# Stress relaxation of a creeping solder joint in a compliant fixture

**Student:** The assembly is clamped during the hot dwell, so its total displacement is fixed. If nothing moves, how can the solder creep and lose stress?

**Lecturer:** The total is fixed, but its division is not. Take a model with one joint in series with one linear spring, the fixture. The joint has height $h$, area $A$ and shear modulus $G$; the spring has stiffness $K$. Let $\sigma>0$ be the uniform shear stress in the joint and $\gamma_c$ its engineering creep strain, with

$$\dot\gamma_c=B\sigma^n .$$

Strains are small, so $h$ and $A$ stay constant. The temperature is constant, and so are $G$, $K$, $B$ and $n$. Inertia is left out, so the same force $\sigma A$ passes through joint and spring. The total displacement is then

$$\delta=h\left(\frac{\sigma}{G}+\gamma_c\right)+\frac{\sigma A}{K}.$$

**Student:** Then the modulus that governs relaxation should be $G$. It is the solder that creeps.

**Lecturer:** Divide by $h$ and collect the elastic terms:

$$\frac{\delta}{h}=\frac{\sigma}{M}+\gamma_c,\qquad \frac1M=\frac1G+\frac{A}{Kh}.$$

The spring enters $M$ and makes it smaller than $G$. Now differentiate at fixed $\delta$:

$$\dot\sigma=-MB\sigma^n .$$

We apply $\delta$ at $t=0$, so quickly that $\gamma_c(0)=0$. The initial stress is therefore $\sigma_0=M\delta/h$.

**Student:** Can we solve a case with numbers before you bring in general powers?

**Lecturer:** Yes. Let the model stand for a eutectic Sn–Pb joint at 100 °C, with $h=$ 0.1 mm, $A=$ 0.05 mm² and $\delta=$ 0.6 µm. I assume $G=$ 10 GPa, $K=$ 10⁶ N/m, $n=$ 3 and $B=$ 10⁻⁹ MPa⁻³ s⁻¹. The numbers calculated from these assumed parameters belong to this model.

They give $M=$ 1.67 GPa and $\sigma_0=$ 10 MPa. For $n=3$, follow $\sigma^{-2}$ instead of $\sigma$:

$$\frac{d}{dt}\sigma^{-2}=-2\sigma^{-3}\dot\sigma=2MB .$$

The right side is constant, so $\sigma^{-2}$ grows linearly in time:

$$\sigma(t)=\frac{\sigma_0}{\sqrt{1+2MB\sigma_0^2t}} .$$

After a dwell of 3600 s the stress is 6.74 MPa.

**Student:** I would have drawn an exponential through the initial value and the initial slope. Why is that wrong?

**Lecturer:** An exponential keeps its relative rate of decay. Here that rate is $-\dot\sigma/\sigma=MB\sigma^2$, which falls as the stress falls. Write $k=MB\sigma_0^2$ for its initial value. Your curve is $\sigma_0e^{-kt}$, and for $t>0$

$$e^{2kt}>1+2kt\quad\Rightarrow\quad e^{-kt}<\frac{1}{\sqrt{1+2kt}} .$$

Your curve therefore lies below the solution. At the end of the dwell it predicts 5.49 MPa instead of 6.74 MPa.

The halving times show the same slowing. The first halving requires $1+2kt=4$, hence $t=3/(2k)$, which is 9000 s. The second starts from half the stress, where the relative rate is a quarter as large, so it takes four times as long.

**Student:** That settles $n=3$. How do I know the general law isn't a different formula?

**Lecturer:** Repeat the step with $\sigma^{-(n-1)}$ for any $n>1$:

$$\frac{d}{dt}\sigma^{-(n-1)}=-(n-1)\sigma^{-n}\dot\sigma=(n-1)MB .$$

Integrate from $\sigma_0$ and solve for the stress:

$$\boxed{\;\sigma(t)=\sigma_0\left[1+(n-1)MB\sigma_0^{\,n-1}t\right]^{-1/(n-1)}\;}$$

Setting $n=3$ turns the exponent into $-1/2$ and the factor $n-1$ into 2. That is our square-root formula, term by term. With our numbers, the boxed expression gives 6.74 MPa at the end of the dwell, as before.

**Student:** And if $n$ goes to 1? The exponent blows up.

**Lecturer:** Hold the initial relative rate $k=MB\sigma_0^{n-1}$ fixed and take the logarithm:

$$\ln\frac{\sigma}{\sigma_0}=-\frac{\ln[1+(n-1)kt]}{n-1}\;\longrightarrow\;-kt\qquad(n\to1).$$

The limit is finite, and it is your exponential. It belongs to linear creep.

**Student:** Now the fixture. A compliant one gives way, so surely it leaves less stress in the joint than a rigid one?

**Lecturer:** At first, yes. Compare the two at the same $\delta$. The rigid fixture has $K\to\infty$, so $M$ becomes $G$ and the initial stress becomes $G\delta/h$. For $n=3$ the model gives:

| Time (s) | Compliant fixture (MPa) | Rigid fixture (MPa) |
|---:|---:|---:|
| 0 | 10 | 60 |
| 583 | 9.15 | 9.15 |
| 3600 | 6.74 | 3.72 |

**Student:** The order reverses! The rigid fixture starts with the higher stress and ends with the lower one.

**Lecturer:** The straight lines explain it. With $\sigma_0=M\delta/h$,

$$\sigma^{-2}=\left(\frac{h}{M\delta}\right)^2+2MBt .$$

A larger $M$ lowers the intercept and raises the slope, so the two lines cross once. Equating them for $M$ and $G$ gives the crossing time

$$t_\times=\frac{G+M}{2B\,G^2M^2}\left(\frac{h}{\delta}\right)^2,$$

which is the middle row of the table.

The curve for the rigid fixture starts higher but falls below the compliant one at $t_\times=$ 583 s. Both curves show $\sigma(t)$ on logarithmic axes for $n=3$ and the same $\delta=$ 0.6 µm, with $K=$ 10⁶ N/m for the compliant fixture, $K\to\infty$ for the rigid one, and the joint's parameters unchanged.

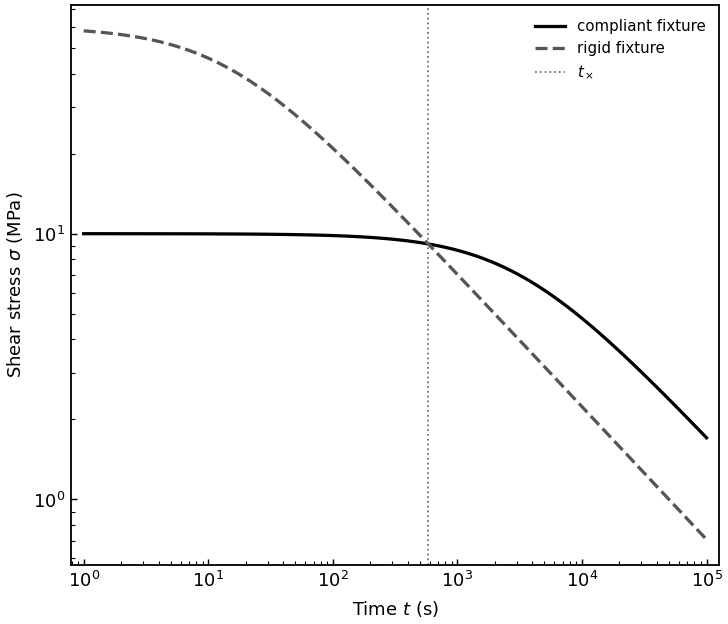

**Student:** But why should a soft spring keep the stress up?

**Lecturer:** Because a given creep strain then costs less stress. From the displacement balance,

$$\gamma_c=\frac{\sigma_0-\sigma}{M},$$

so a smaller $M$ means a smaller stress drop for the same $\gamma_c$. As the stress falls, the spring gives displacement back to the joint. Its share of the creep displacement $h\gamma_c$ is

$$\frac{(\sigma_0-\sigma)A/K}{h\gamma_c}=\frac{MA}{Kh}=1-\frac MG .$$

In our model this share is 83.3 %. The rest comes from elastic strain recovered inside the joint.

**Student:** Then I want to see the displacement add up at the end of the dwell.

**Lecturer:** The creep part $h\gamma_c$ is 0.195 µm. The elastic part of the joint, $h\sigma/G$, is 0.0674 µm, and the spring still holds $\sigma A/K=$ 0.337 µm. Together they make the imposed 0.6 µm.

**Student:** So if we wait long enough, does the fixture protect the joint from creep strain?

**Lecturer:** It does not reduce the final amount. For $n>1$ the boxed law sends $\sigma$ to zero as $t\to\infty$, and the balance then leaves $\gamma_c\to\delta/h$, which is 0.00600 here. This limit does not contain $K$. At fixed $\delta$, the fixture changes the path of the stress and the time it takes, while the creep strain approaches the same end value.